Purge length for transverse removal of entrained precursor

A substrate that leaves a precursor zone carries a layer of precursor-laden gas with it. If a clean gas stream sweeps the upper edge of this layer, the precursor next to the substrate leaves by diffusing across the layer while the layer travels downstream. The purge length is the distance travelled before the concentration at the substrate has fallen to a chosen fraction of its starting value. For a layer of thickness h moving at speed U, with diffusion coefficient D and target fraction ε, the result derived below is

L = [4h²U/(π²D)] ln[4/(πε)].

1. Premises and conventions

The coordinate x measures distance downstream from the point where the clean sweep begins. The coordinate y measures height above the substrate, so the layer occupies 0 ≤ y ≤ h. The precursor concentration c(x,y) is an amount per volume. The concentration does not vary in the third direction.

(a) All gas in the layer moves in the +x direction at the substrate speed U. The sweep removes precursor at the upper edge and leaves h and U unchanged.
(b) Temperature and pressure are uniform, and the precursor is dilute in the carrier gas. Diffusion follows Fick's law with a constant D.
(c) The concentration is steady as seen from the stationary deposition head.
(d) The layer enters with uniform concentration: c = c₀ at x = 0.
(e) The substrate is inert. It neither takes up nor releases precursor, so no precursor crosses y = 0.
(f) The upper edge is swept clean: c = 0 at y = h for x > 0.
(g) Diffusion along x is left out of the balance. Section 8 restores it and derives its effect on the length.

The target fraction ε is the ratio c(L,0)/c₀, with 0 < ε < 1. The symbol ln is the natural logarithm, and exp is the exponential function.

2. The balance equation

Consider a small fixed box in the layer with sides dx and dy and unit depth. Flow brings in precursor at the rate U c(x,y) dy through the upstream face and takes out U c(x+dx,y) dy through the downstream face. The net gain from flow is therefore −U (∂c/∂x) dx dy.

The upward diffusive flux is −D ∂c/∂y. The difference between what enters through the lower face and what leaves through the upper face is D (∂²c/∂y²) dx dy. In a steady state the two gains add to zero, which gives

U ∂c/∂x = D ∂²c/∂y².   (1)

The travel time of a gas parcel is t = x/U, so U ∂/∂x = ∂/∂t. Equation (1) is thus the diffusion equation in time for a parcel column that rides with the substrate. The purge length is U times the time in which the concentration at the foot of this column falls to the target fraction.

Three dimensionless variables remove the parameters:

θ = c/c₀,   η = y/h,   s = Dx/(Uh²).

Since ∂/∂x = [D/(Uh²)] ∂/∂s and ∂²/∂y² = (1/h²) ∂²/∂η², both sides of (1) carry the factor Dc₀/h². Dividing by it leaves

∂θ/∂s = ∂²θ/∂η²,   (2)

with ∂θ/∂η = 0 at η = 0, θ = 0 at η = 1, and θ = 1 at s = 0.

The problem now contains no parameter. The surface fraction θ(s,0) depends on s alone, so a given target corresponds to a given value of s. This already fixes the scaling L ∝ h²U/D. The remaining task is to find the factor that depends on ε.

3. The decaying profiles

Try a product θ = Y(η)G(s) in (2). Division by YG gives G′/G = Y″/Y. The left side depends on s alone and the right side on η alone, so both equal a constant, written −μ:

G′ = −μG,   Y″ = −μY,   Y′(0) = 0,   Y(1) = 0.

The sign of μ follows from the boundary conditions. Multiply Y″ = −μY by Y and integrate by parts from 0 to 1. The boundary term YY′ vanishes at both ends, and the result is

μ ∫₀¹ Y² dη = ∫₀¹ (Y′)² dη.

The right side is positive, because Y′ = 0 throughout would make Y a constant, and Y(1) = 0 would make that constant zero. Hence μ > 0, and one can write μ = k² with k > 0.

The solution of Y″ = −k²Y with zero slope at η = 0 is cos(kη), up to a constant factor. The condition at η = 1 requires cos k = 0. The permitted values are

kₙ = (2n+1)π/2,   n = 0, 1, 2, …   (3)

The corresponding G is exp(−kₙ²s). Each profile keeps its shape and decays at its own rate. The smallest rate belongs to n = 0 and equals π²/4.

4. Matching the uniform fill

The Sturm–Liouville theorem states that the profiles cos(kₙη) are mutually orthogonal on 0 ≤ η ≤ 1 and form a complete set in the mean-square sense. The uniform fill can therefore be expanded as

1 = Σ aₙ cos(kₙη),

where sums over n run from 0 to infinity. Multiply by cos(kₘη) and integrate. Orthogonality removes every term except n = m. The norm is

∫₀¹ cos²(kₘη) dη = 1/2 + sin(2kₘ)/(4kₘ) = 1/2,

because 2kₘ is an integer multiple of π. The coefficient is then

aₙ = 2 ∫₀¹ cos(kₙη) dη = 2 sin(kₙ)/kₙ = 4(−1)ⁿ/[(2n+1)π].   (4)

The last step uses sin[(2n+1)π/2] = (−1)ⁿ. Attaching the decay factors gives

θ(s,η) = Σ {4(−1)ⁿ/[(2n+1)π]} cos(kₙη) exp(−kₙ²s).   (5)

For any s > 0 the exponentials make the series and its term-by-term derivatives converge, so (5) satisfies (2) and both boundary conditions.

The solution is also unique. The difference w of two solutions obeys (2) with the same boundary conditions and starts from zero. Multiplying its equation by 2w and integrating over η gives

d/ds ∫₀¹ w² dη = −2 ∫₀¹ (∂w/∂η)² dη ≤ 0.

A non-negative integral that starts at zero and cannot grow remains zero, so w = 0.

A precursor balance checks the coefficients. The scaled flux out through the upper edge is −∂θ/∂η at η = 1. From (5) it equals Σ aₙkₙ sin(kₙ) exp(−kₙ²s). Since aₙkₙ = 2(−1)ⁿ and sin(kₙ) = (−1)ⁿ, this is 2 Σ exp(−kₙ²s). Integration over all s gives

2 Σ 1/kₙ² = (8/π²) Σ 1/(2n+1)² = (8/π²)(π²/8) = 1.

The amount removed through the upper edge equals the amount that entered, as an inert substrate requires.

5. The surface concentration

Set η = 0 in (5), where every cosine equals 1. With the abbreviation

τ = π²s/4 = π²Dx/(4h²U),   (6)

the decay exponents are kₙ²s = (2n+1)²τ. The surface fraction S = c(x,0)/c₀ becomes

S(τ) = (4/π) [exp(−τ) − (1/3) exp(−9τ) + (1/5) exp(−25τ) − …].   (7)

A purge length is well defined if S passes the target once. To show this, differentiate (7) term by term:

dS/dτ = −(4/π) exp(−τ) Σ (−1)ⁿ (2n+1) exp[−4n(n+1)τ],

where (2n+1)² − 1 = 4n(n+1) was used. Put p = exp(−8τ), which lies between 0 and 1. The exponential in the sum is then p raised to the power n(n+1)/2, and Jacobi's identity for such sums gives

Σ (−1)ⁿ (2n+1) p^[n(n+1)/2] = (1 − p)³ (1 − p²)³ (1 − p³)³ …

The product is positive, so dS/dτ is negative for every τ > 0. The surface fraction starts at 1, decreases steadily and tends to zero. It therefore meets each target between 0 and 1 at one position, and it stays below the target farther downstream.

6. The late-time limit and the purge length

The second term in (7), divided by the first, has magnitude (1/3) exp(−8τ). This ratio tends to zero as τ grows, and the later terms vanish faster still. The late-time form is

S ≈ (4/π) exp(−τ).   (8)

The factor 4/π is the amplitude of the slowest profile in the uniform fill. It exceeds 1 because the higher profiles, which bring the starting value at the surface down to 1, have been dropped.

Set (8) equal to the target ε:

exp(−τ) = πε/4,   so   τ = ln[4/(πε)].

Insert the definition (6) with x = L:

π²DL/(4h²U) = ln[4/(πε)].

Solving for L gives the purge length:

L = [4h²U/(π²D)] ln[4/(πε)].   (9)

The units agree: h²U/D has the unit m²·(m/s)/(m²/s) = m, and the logarithm has a pure number as its argument.

7. The error of the late-time form

The terms in the bracket of (7) alternate in sign, and their magnitudes fall steadily to zero. By the Leibniz criterion the sum lies between its first partial sum and its second:

(4/π) exp(−τ) [1 − (1/3) exp(−8τ)] < S < (4/π) exp(−τ).

At the length (9), exp(−τ) = πε/4. The surface fraction given by the full series therefore satisfies

ε(1 − δ) < S < ε,   δ = (1/3)(πε/4)⁸.   (10)

Two consequences follow. First, S is already below the target at L, so under premises (a) to (g) the length (9) errs on the side of a cleaner surface. Second, the relative shortfall is less than δ, which falls as the eighth power of the target fraction.

The remaining precursor in the whole layer follows from the same profile. At late times θ = (4/π) exp(−τ) cos(πη/2). The cosine has its largest value at η = 0, so the substrate is the last place to become clean. The average over the layer is the surface value multiplied by

∫₀¹ cos(πη/2) dη = 2/π.

When the surface fraction reaches ε, the late-time average fraction in the layer is 2ε/π.

8. The effect of diffusion along the direction of travel

Premise (g) can now be examined. With streamwise diffusion restored, the balance reads

U ∂c/∂x = D ∂²c/∂x² + D ∂²c/∂y².   (11)

Keep the other premises, including the fixed uniform concentration c₀ across the plane x = 0, and require the concentration to remain bounded downstream. The boundary conditions in y are unchanged, so the profiles cos(kₙy/h) still apply. Write c/c₀ = Σ Aₙ(x) cos(kₙy/h). Each amplitude obeys

D Aₙ″ − U Aₙ′ − (Dkₙ²/h²) Aₙ = 0.

A trial solution exp(−κx) gives Dκ² + Uκ − Dkₙ²/h² = 0. This quadratic has one positive and one negative root, because the product of its roots is −kₙ²/h². The negative root describes growth downstream and is excluded. The positive root is

κₙ = [√(U² + 4D²kₙ²/h²) − U]/(2D).   (12)

At x = 0 the amplitudes must reproduce the uniform fill, so Aₙ(0) is the coefficient aₙ in (4). At large x the slowest term dominates the surface fraction, which becomes (4/π) exp(−κ₀x). Setting this equal to ε gives the length

L* = (1/κ₀) ln[4/(πε)].

To compare it with (9), multiply the numerator and denominator of (12) for n = 0 by √(U² + 4D²k₀²/h²) + U. The numerator becomes 4D²k₀²/h², and hence

1/κ₀ = h²[√(U² + 4D²k₀²/h²) + U]/(2Dk₀²).

With k₀ = π/2, equation (9) can be written L = [Uh²/(Dk₀²)] ln[4/(πε)]. Division gives

L*/L = (1/2)[1 + √(1 + π²/Pe²)],   Pe = Uh/D.   (13)

The Péclet number Pe compares transport by flow with diffusion over the distance h. The ratio (13) exceeds 1 for any finite Pe, so in the late-time form streamwise diffusion lengthens the purge when the inlet concentration is held fixed. As Pe grows, the ratio tends to 1 and equation (9) is recovered.

9. Reading the result as a design rule

Thickness. Equation (9) contains h², so halving the entrained layer at fixed U, D and ε divides the purge length by four. One factor h comes from the larger amount of precursor in a thicker layer, and the other from the weaker gradient across it.

Speed. The time L/U does not contain U. At fixed h, D and ε, a faster substrate needs the same purge time and therefore a proportionally longer purge zone.

Target. Replacing ε by ε/10 adds the fixed length

ΔL = [4h²U/(π²D)] ln 10,   (14)

whatever the starting target, as long as the late-time form is used. Each further factor of ten in cleanliness costs the same additional distance.

Available length. If the purge zone has a given length ℓ, solving (9) for the speed gives the largest speed that meets the target in the late-time model:

U = π²Dℓ/{4h² ln[4/(πε)]}.

These rules inherit premise (g). Where (13) differs appreciably from 1 for the purpose at hand, L* replaces L.

10. Numerical illustration: diethylzinc over glass

A glass substrate moves at U = 0.05 m/s out of a diethylzinc zone. The target surface fraction is ε = 0.001. The glass is treated as inert throughout the purge, in line with premise (e). Two parameters are assumed for this model: a layer thickness h = 1 mm and a diffusion coefficient D = 0.1 cm²/s for diethylzinc in the carrier gas. The lengths below are results of this model.

Step 1. The logarithm in (9) is ln[4/(πε)] = 7.15.

Step 2. The length scale in front of it is 4h²U/(π²D) = 2.03 mm.

Step 3. Their product is the purge length L = 14.5 mm. The corresponding purge time is L/U = 0.290 s.

Step 4. The bound (10) on the relative error of the surface fraction from the late-time form is δ = 4.8 × 10⁻²⁶.

Step 5. The Péclet number is Pe = 5, and (13) gives L*/L = 1.09. With streamwise diffusion included and the inlet concentration held at c₀, the length becomes L* = 15.8 mm.

For the assumed layer, equation (9) thus asks for 14.5 mm of clean sweep, and the balance with streamwise diffusion raises this to 15.8 mm.

How far does the h² rule for the purge length hold once streamwise diffusion is included? The plot compares L from (9) with L* from (13) as the layer thickness varies, with U = 0.05 m/s, D = 0.1 cm²/s and ε = 0.001 held fixed. The two lengths nearly coincide for thick layers, but in thin layers L* falls less steeply than h² and exceeds L by a growing factor.

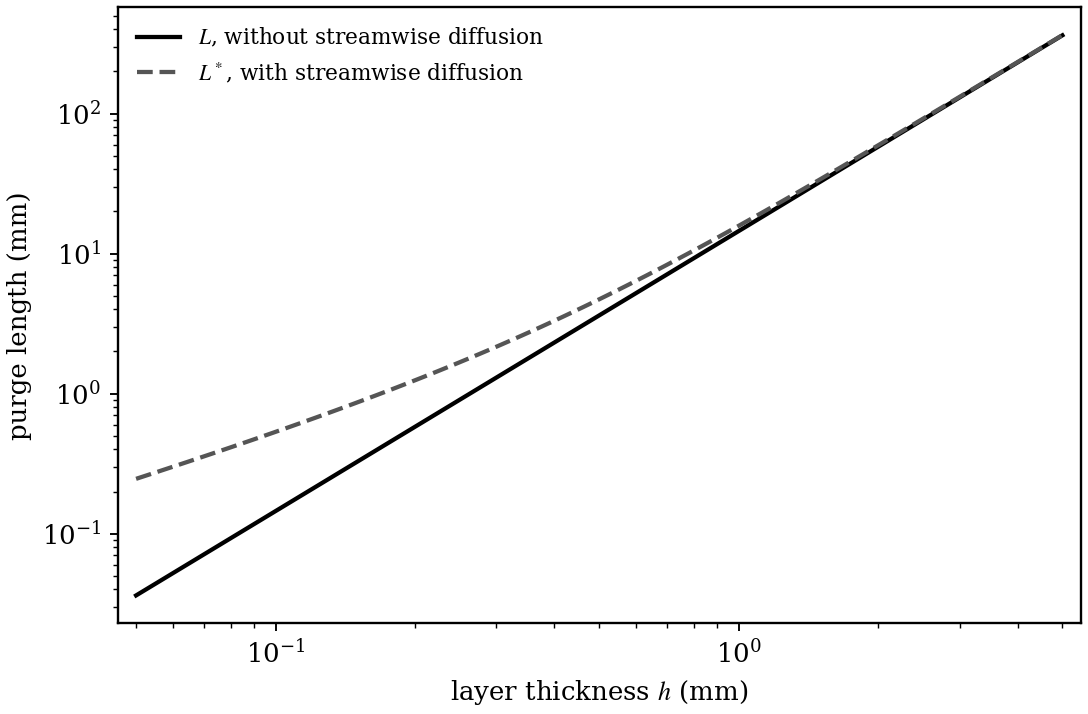

